# Detachment stress of a dislocation that has climbed over an attractive particle

## Model and result

A tin composite solder is modelled as a continuous matrix with a row of alumina particles, taken to be impenetrable and to attract the dislocation. The premises are:

1. **Geometry.** The particles cut the glide plane $(x,y)$ in circles of radius $r$. Their centres lie on the $x$ axis at spacing $L$, one of them at the origin. The dislocation advances towards $+y$.
2. **Climb is complete.** The line has passed over the particles and returned to the glide plane on the departure side. From there it moves by glide.
3. **Line energy.** The energy per length is $\Gamma$ in the matrix and $k\Gamma$ on the particle rim, independent of orientation. Segments do not interact elastically.
4. **Loading.** A uniform resolved shear stress $\tau\ge0$ acts on a line with Burgers vector of length $b$. There is no lattice friction and no thermal activation.
5. **Shape.** The line is a graph $y(x)$, periodic in $L$ and even in $x$, so the half cell $0\le x\le L/2$ suffices. It follows the rim from the departure pole $(0,r)$ to a junction $J=(r\sin\varphi,\ r\cos\varphi)$, with $0\le\varphi<\pi/2$. Beyond $J$ it is free.
6. **Range.** With $\rho=2r/L$, the parameters obey $0<\rho<k<1$.

Define the Orowan stress with the centre-to-centre spacing, and a reduced stress:

$$\tau_O=\frac{2\Gamma}{bL},\qquad s=\frac{\tau}{\tau_O},\qquad 0\le s<1 .$$

The detachment stress $\tau_d$ is the upper limit of the stresses at which a stable state with $\varphi>0$ exists. The result to be derived is

$$\boxed{\tau_d=\tau_O\sqrt{1-k^2}}$$

## Derivation 1: balance of forces

**Free arc.** A line whose energy per length does not depend on orientation carries a tension equal to that energy. The Peach–Koehler force is $\tau b$ per length, normal to the line. Normal balance fixes the curvature at $\tau b/\Gamma$, so the free part is a circular arc.

Let $\theta$ be the angle from the $+x$ axis to the free arc at $J$, positive towards $+y$. The arc between neighbouring particles has the chord $L-2r\sin\varphi$. The resultant Peach–Koehler force on it is $\tau b$ times this chord and points along $y$. The two end tensions carry it:

$$2\Gamma\sin\theta=\tau b\,(L-2r\sin\varphi),\qquad\text{or}\qquad \sin\theta=s\,(1-\rho\sin\varphi).\tag{1}$$

For point obstacles, $r=0$, the stress in (1) is largest at $\theta=\pi/2$. The arc is then a semicircle and $\tau=\tau_O$, which identifies $\tau_O$ as the Orowan stress of the row.

**Attached arc.** Its tension presses it against the particle with a force $k\Gamma/r$ per length. The stress pulls it outward with $\tau b=\rho s\,\Gamma/r$. Since $\rho s<k$, the arc stays on the rim, and the contact changes by motion of $J$.

**Junction.** The unit tangent of the rim at $J$, pointing away from the pole, is $\mathbf t=(\cos\varphi,-\sin\varphi)$. Three forces act on $J$:

- the free arm pulls with $\Gamma(\cos\theta,\sin\theta)$;
- the attached arm pulls with $-k\Gamma\,\mathbf t$;
- the interface supplies a reaction normal to the rim.

The net force along $\mathbf t$ is

$$F_t=\Gamma(\cos\theta\cos\varphi-\sin\theta\sin\varphi)-k\Gamma=\Gamma\,[\cos(\theta+\varphi)-k].\tag{2}$$

Equilibrium requires $F_t=0$. The line therefore leaves the rim at a fixed contact angle:

$$\theta+\varphi=\theta_c,\qquad \cos\theta_c=k .$$

**Equilibrium branch.** Insert $\theta=\theta_c-\varphi$ in (1). The stress that holds the junction at $\varphi$ is

$$s_{\rm eq}(\varphi)=\frac{\sin(\theta_c-\varphi)}{1-\rho\sin\varphi},\qquad 0\le\varphi\le\theta_c .\tag{3}$$

Differentiate, using $\sin(\theta_c-\varphi)\cos\varphi+\cos(\theta_c-\varphi)\sin\varphi=\sin\theta_c$:

$$\frac{ds_{\rm eq}}{d\varphi}=\frac{\rho\sin\theta_c-\cos(\theta_c-\varphi)}{(1-\rho\sin\varphi)^2}.\tag{4}$$

On the branch $\cos(\theta_c-\varphi)\ge k>\rho$, so the derivative is negative. At zero stress the free part is straight and $\varphi=\theta_c$. Rising stress peels the line off the rim continuously.

**Stability.** Displace $J$ at fixed $s$. Equation (1) gives

$$\frac{d(\theta+\varphi)}{d\varphi}=1-\frac{\rho s\cos\varphi}{\cos\theta}.$$

This is positive on the branch, where $\cos\theta\ge k>\rho$. By (2), $F_t$ then falls as $\varphi$ grows, so the force is restoring.

**Threshold.** The branch ends at $\varphi=0$, where the stress has its largest value:

$$\frac{\tau_d}{\tau_O}=s_{\rm eq}(0)=\sin\theta_c=\sqrt{1-k^2}.$$

At higher stress (1) gives $\theta+\varphi>\theta_c$ for every $\varphi$, so $F_t<0$. The two junctions of a particle run together at the pole and the line leaves. The force on one particle at threshold is

$$F_d=\tau_d\,bL=2\Gamma\sqrt{1-k^2}.$$

## Derivation 2: direct minimisation of the enthalpy

The enthalpy is minimised over all shapes at fixed contact size by an inequality, and then over the contact size.

**Functional.** The stress does work $\tau b$ per area swept. Measure that area from the level $y=r$. For the half cell,

$$H=\int_0^{L/2}\left[\gamma(x)\sqrt{1+y'^2}-\tau b\,(y-r)\right]dx .$$

Here $\gamma=k\Gamma$ for $x<ru$ and $\gamma=\Gamma$ for $x>ru$. The number $u=\sin\varphi$ measures the contact size.

**Removing the height.** While the line touches the pole, $y(0)=r$. Integrate by parts; the boundary term $(L/2-x)(y-r)$ vanishes at both ends:

$$\int_0^{L/2}(y-r)\,dx=\int_0^{L/2}\left(\frac L2-x\right)y'\,dx .$$

With $p=\tau b\,(L/2-x)/\Gamma=s\,(1-2x/L)$,

$$H=\int_0^{L/2}\left[\gamma\sqrt{1+y'^2}-\Gamma p\,y'\right]dx,\qquad 0\le p<1 .\tag{5}$$

The integrand contains the slope but not the height. The end height $y(L/2)$ is unconstrained, so the slope of the free part can be optimised at each $x$ separately.

**Free part.** Apply the Cauchy–Schwarz inequality to the unit vector $(\sqrt{1-p^2},\,p)$ and the vector $(1,\,y')$:

$$\sqrt{1+y'^2}-p\,y'\ \ge\ \sqrt{1-p^2}.\tag{6}$$

Equality holds for $y'=p/\sqrt{1-p^2}$. This slope is non-negative, while the rim descends. The minimising line therefore stays outside the particle, and the bound is attained.

**Attached part.** Put $v=x/r$, so that $p=s(1-\rho v)$ and the half cell ends at $v=1/\rho$. On the rim $y=r\sqrt{1-v^2}$, hence

$$y'=-\frac{v}{\sqrt{1-v^2}},\qquad \sqrt{1+y'^2}=\frac1{\sqrt{1-v^2}} .$$

**Least enthalpy at given contact.** Insert both parts in (5):

$$\frac{H(u)}{\Gamma r}=\int_0^u\frac{k+pv}{\sqrt{1-v^2}}\,dv+\int_u^{1/\rho}\sqrt{1-p^2}\,dv .\tag{7}$$

The contact size enters through the limits alone. With $p=s(1-\rho u)$ from here on,

$$\frac1{\Gamma r}\frac{dH}{du}=\frac{k+pu}{\sqrt{1-u^2}}-\sqrt{1-p^2}.\tag{8}$$

**Sign of the slope.** Equation (8) is a difference of two positive quantities, so it has the sign of the difference of their squares. Multiplying that difference by $1-u^2$ gives

$$Q(u)=(k+pu)^2-(1-u^2)(1-p^2)=p^2+2kpu+u^2-(1-k^2).$$

Substitute $p=s(1-\rho u)$ and write $w=k-\rho s$:

$$Q(u)=\left[s^2-(1-k^2)\right]+2sw\,u+\left(1-k^2+w^2\right)u^2 .\tag{9}$$

Premise 6 makes $w>0$, so $Q$ increases with $u$ for $u\ge0$. Also $Q(1)=(k+p)^2>0$. The sign of the square bracket separates two cases.

- For $s^2<1-k^2$, $Q$ has a single zero $u_*$ between 0 and 1. The enthalpy falls up to $u_*$ and rises beyond it. Shrinking the contact from $u_*$ to zero costs enthalpy, so the line is pinned.
- For $s^2\ge1-k^2$, $Q>0$ for every $u>0$. The enthalpy falls monotonically as the contact shrinks to zero.

**Release.** At $u=0$ the line has a V-shaped corner at the pole. Cut off the corner by a short chord parallel to $x$. This shortens the line and enlarges the swept area, and both changes lower $H$. No barrier remains, so the threshold is $s^2=1-k^2$:

$$\tau_d=\frac{2\Gamma}{bL}\sqrt{1-k^2}.$$

At $u=0$, (8) reads $k-\sqrt{1-s^2}$. The first element of contact costs $k\Gamma$ per length and replaces free line of net cost $\Gamma\sqrt{1-s^2}$. The threshold is the stress at which these costs are equal.

## Agreement of the routes and a worked case

Put $u=\sin\varphi$ and, by (1), $p=\sin\theta$ in (8). Multiplication by $\Gamma\cos\varphi$ gives

$$\frac1r\frac{dH}{d\varphi}=\Gamma\,[k-\cos(\theta+\varphi)]=-F_t .$$

The junction force is minus the enthalpy gradient along the rim. The two routes thus give the same contact size at every stress below threshold.

The junction angle $\varphi$ is varied in the figure, which shows the enthalpy (7), measured from its value at vanishing contact, at four stresses for the assumed $k$ = 0.9 and $\rho$ = 0.20 of the model solder below. The minimum lies where the junction force vanishes: at $\varphi=\theta_c$ = 25.8° without stress, and at 13.9°, in a shallower well, for $\tau=\tau_d/2$. At $\tau_d$ it reaches $\varphi=0$, and from this stress on the enthalpy falls all the way as the contact shrinks, so nothing holds the line.

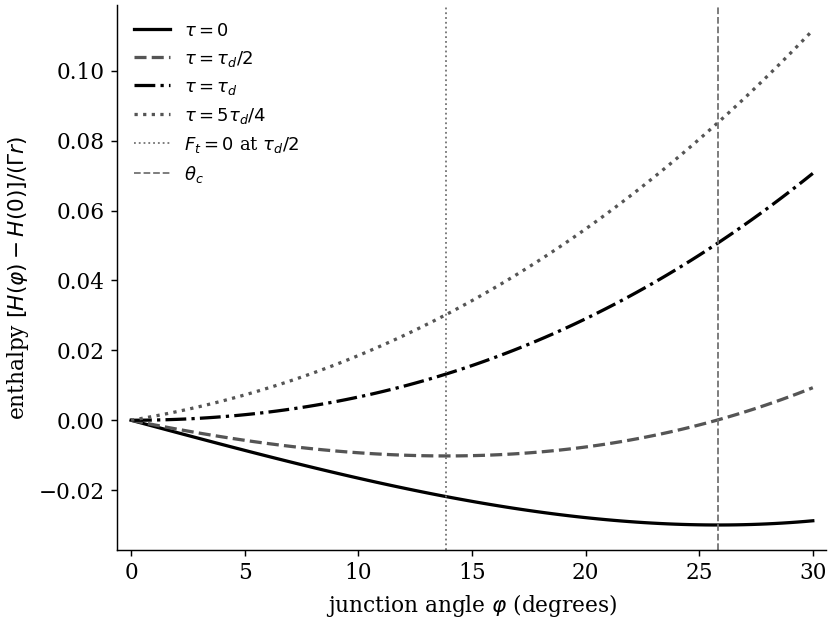

For the model solder take the assumed values $b$ = 0.3 nm, $r$ = 25 nm, $L$ = 250 nm and $k$ = 0.9. Assume also $\Gamma=Gb^2/2$, with an assumed shear modulus $G$ = 20 GPa. The following numbers belong to this model.

- The line energy is $\Gamma$ = 0.900 nN, and $\rho$ = 0.20 satisfies premise 6.
- The contact angle is $\theta_c$ = 25.8°.
- The stresses are $\tau_O$ = 24 MPa and $\tau_d$ = 10.5 MPa, and the detachment force is $F_d$ = 0.785 nN.
- At $\tau=\tau_d/2$, equation (3) gives $\varphi$ = 13.9°, and the zero of (9) gives $\arcsin u_*$ = 13.9°.

For other assumed values of $k$ in the same row of particles:

| $k$ | $\tau_d/\tau_O$ | $\tau_d$ (MPa) |
|---|---|---|
| 0.5 | 0.866 | 20.8 |
| 0.8 | 0.600 | 14.4 |
| 0.99 | 0.141 | 3.39 |

As $k\to1$ the threshold vanishes as $\tau_O\sqrt{2(1-k)}$. Because of the square root, the last row reaches 14 % of the Orowan stress with a line energy reduced by 1 %.

## What each route assumes

**Both routes** use premises 1–6.

- The climb is taken as complete, so $\tau_d$ is the stress for the release that follows it.
- Periodicity makes all particles release the line together.
- The line energy changes abruptly at the rim, and $k$ is the same all along it.
- The condition $\rho<k$ puts the largest holding stress at vanishing contact. It enters route 1 through the sign of (4) and route 2 through $w>0$.
- At vanishing contact the free line spans the full spacing $L$, so $r$ drops out of $\tau_d$. If the Orowan stress is instead defined with the gap, $\tau_O'=2\Gamma/[b(L-2r)]$, the same result reads $\tau_d=(1-\rho)\,\tau_O'\sqrt{1-k^2}$.

**Route 1** is local and mechanical.

- It takes the line tension, equal to the line energy, and the Peach–Koehler force as given.
- It takes the free part to be a smooth arc in equilibrium, also while the junction is displaced in the stability test.
- It postulates that the junction slides freely and that the interface supplies the normal reaction.
- It identifies detachment with the end of the stable branch.

**Route 2** is variational.

- It takes the enthalpy to be line energy minus the work $\tau b$ per area swept.
- It admits every continuous, piecewise smooth graph $y(x)$ with one contact arc per particle. Neither a circular shape nor a contact angle is put in.
- It postulates that the line moves so as to lower $H$ and cannot cross a barrier, which is the meaning of athermal here.
- It identifies detachment with the loss of the minimum of $H$ at $u>0$.